# Cross-talk from dark-pulse counts

## Problem

An avalanche-diode imager has square microcells in shared wells. Its dark pulses are sorted by the number of fired cells, and pulses with more than three are discarded. These integer counts were made for the exercise:

| Fired cells | Pulses |
|---|---|
| 1 | $N_1$ = 184213 |
| 2 | $N_2$ = 14251 |
| 3 | $N_3$ = 1207 |

Find the trigger probability $p$ and the expected number $M$ of primary avalanches, with standard errors. Use $N_3$ to test the model.

**Premises**

- Each pulse starts from one primary, away from the array edge.
- Each fired cell makes one independent attempt on each still-unfired side neighbour, with success probability $p$, where $0<p<1/3$. Write $q=1-p$.
- The number of primaries is Poisson distributed with mean $M$, and pulses are independent.

## Solution

**1. Cluster probabilities.** A connected set of $k\le3$ cells has $k-1$ shared sides and no closed loop. Each shared side carries one success. The remaining $4k-2(k-1)=2k+2$ sides each carry one failure. A given set therefore has probability $p^{k-1}q^{2k+2}$.

The primary belongs to 4 pairs. It is the middle cell of $\binom42=6$ triples and an end cell of $4\cdot3=12$, which makes 18. Hence

$$P_1=q^4,\qquad P_2=4pq^6,\qquad P_3=18p^2q^8.$$

Larger clusters need at least three successes, so the sum must be $1+O(p^3)$. Expansion confirms this: the terms in $p$ give $-4+4=0$, and those in $p^2$ give $6-24+18=0$.

**2. Parameters.** The counts $N_k$ are independent Poisson variables with means $MP_k$. Equating the first two counts to their means gives

$$\frac{N_2}{N_1}=4p(1-p)^2,\qquad M=\frac{N_1}{(1-p)^4}.$$

The derivative of the first right-hand side is $4(1-p)(1-3p)$, which is positive for $0<p<1/3$, so the root there is unique. The measured ratio is 0.07736, and solving numerically gives

- $p$ = 0.02014
- $M$ = 199835

The measured ratio $N_2/N_1$ is compared here with the model's $4p(1-p)^2$ over the allowed range $0<p<1/3$. The model curve rises throughout this range and meets the measured level only once, at $p$ = 0.02014.

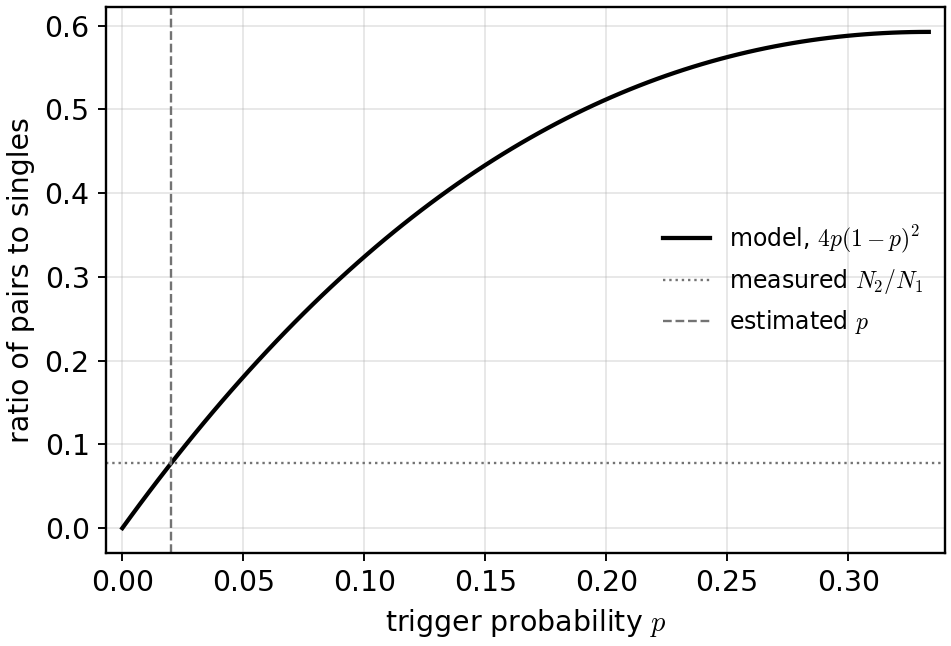

**3. Errors.** Let $\delta_k=dN_k/N_k$, with variance estimated by $1/N_k$. Differentiating the logarithm of the ratio gives

$$\delta_2-\delta_1=\left(\frac1p-\frac2q\right)dp=\frac{1-3p}{pq}\,dp,$$

so, to first order,

$$\sigma_p=\frac{pq}{1-3p}\sqrt{\frac1{N_1}+\frac1{N_2}}.$$

For $M$, the error in $p$ enters together with that in $N_1$:

$$\frac{dM}{M}=\delta_1+\frac{4\,dp}{q}=(1-a)\delta_1+a\delta_2,\qquad a=\frac{4p}{1-3p},$$

$$\frac{\sigma_M}{M}=\sqrt{\frac{(1-a)^2}{N_1}+\frac{a^2}{N_2}}.$$

The standard errors are $\sigma_p$ = 0.00018 and $\sigma_M$ = 449.

**4. Test with the third count.** Both parameters cancel in

$$C=\frac{N_1N_3}{N_2^2},\qquad \frac{P_1P_3}{P_2^2}=\frac98.$$

Since $dC/C=\delta_1-2\delta_2+\delta_3$,

$$\frac{\sigma_C}{C}=\sqrt{\frac1{N_1}+\frac4{N_2}+\frac1{N_3}}.$$

The data give $C$ = 1.095 ± 0.037. This differs from $9/8$ by less than one standard error, so $N_3$ is compatible with the model.

## Answer

$p$ = 0.02014 ± 0.00018 and $M$ = 199835 ± 449.

The counts were composed around the assumed values $p$ = 0.02 and $M$ = 200000. Both lie within one standard error of the estimates.